# Which photon silences detector B?

Add photons one at a time to a laser pulse and follow the newest one into a click detector. In both model detectors drawn here, the early arrivals raise the chance of a click. In detector B, an invented response, one arrival brings the total to a number at which the detector falls silent, and it stays silent for all larger totals.

**Task:** cover panel (a). From the dashed curve in panel (b) alone, find that photon's place in the count.

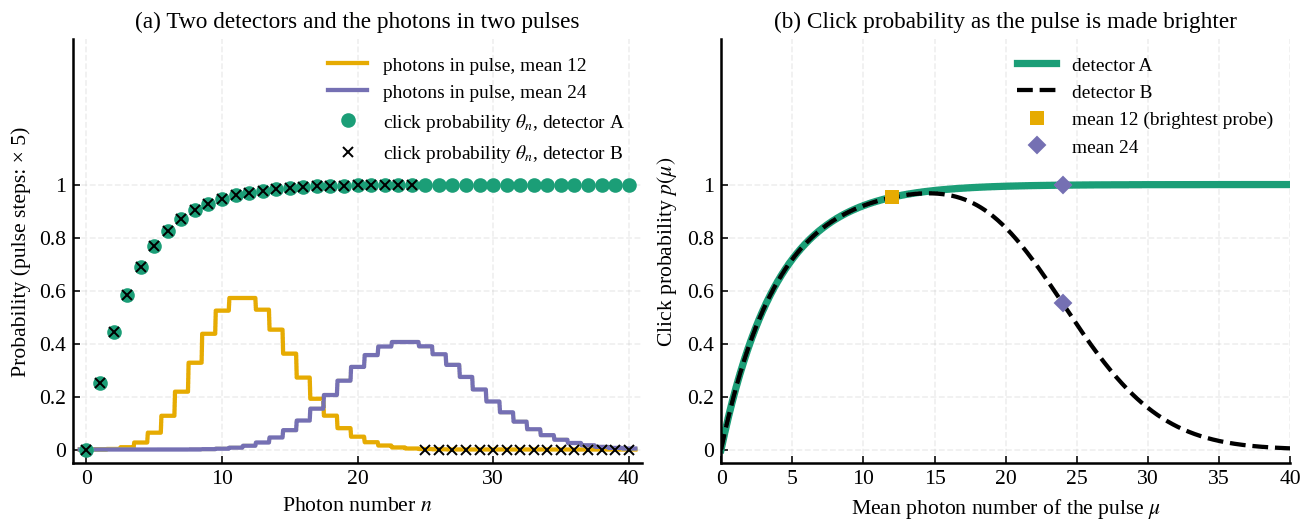

## Line of reasoning

**1. Remove the ordinary misses.** Detector A registers each photon independently with probability 0.253. On the right of panel (b) its curve is almost flat at 1, since so many photons are rarely all missed. There, B's click probability is simply the probability that the silencing photon is absent.

**2. Find the even odds.** Call it the $k$-th photon. The photon number of a laser pulse is Poisson distributed about its mean $\mu$, and the $k$-th photon is present in half the pulses when $\mu\approx k-\tfrac13$. Find where the falling dashed curve passes 0.5, add one third, and round to the nearest integer. A careful reading gives **the 25th photon**.

**3. Test the suddenness.** Raise the mean by a small $\delta\mu$. This adds one photon with probability $\delta\mu$, and that photon silences B only if the pulse already held exactly 24. The downward slope should therefore equal the probability of exactly 24 photons. Between $\mu=22$ and $\mu=26$ the dashed curve drops from about 0.71 to 0.39, or 0.08 per unit of $\mu$.

Now uncover panel (a). Take the top of the purple histogram and divide by five, because the steps are drawn enlarged. The two numbers agree, so nearly the whole response is lost around this count. A loss shared among a few neighbouring photon numbers would give almost the same slope; the black crosses show that it happens in a single step.

**4. Explain the early maximum.** The dashed curve turns over far to the left of 25. At its top, an added photon still often finds a pulse of modest size, where it helps a little. Occasionally it is the 25th and costs nearly everything. The maximum marks the mean at which these two contributions balance.

## Could a dimmer laser have found it?

Suppose the brightest available pulse has mean 12, the yellow square. The 25th photon is then present in only about $7\times10^{-4}$ of the pulses. With $10^5$ pulses and a click probability near 0.95, the counting scatter of the click fraction is

$$\sqrt{\frac{0.95\times0.05}{10^5}}\approx7\times10^{-4}.$$

The silencing photon does arrive, in roughly 70 of those pulses, but the clicks it removes are no more than the ordinary scatter. Doubling the mean separates the detectors by the distance between the two purple diamonds.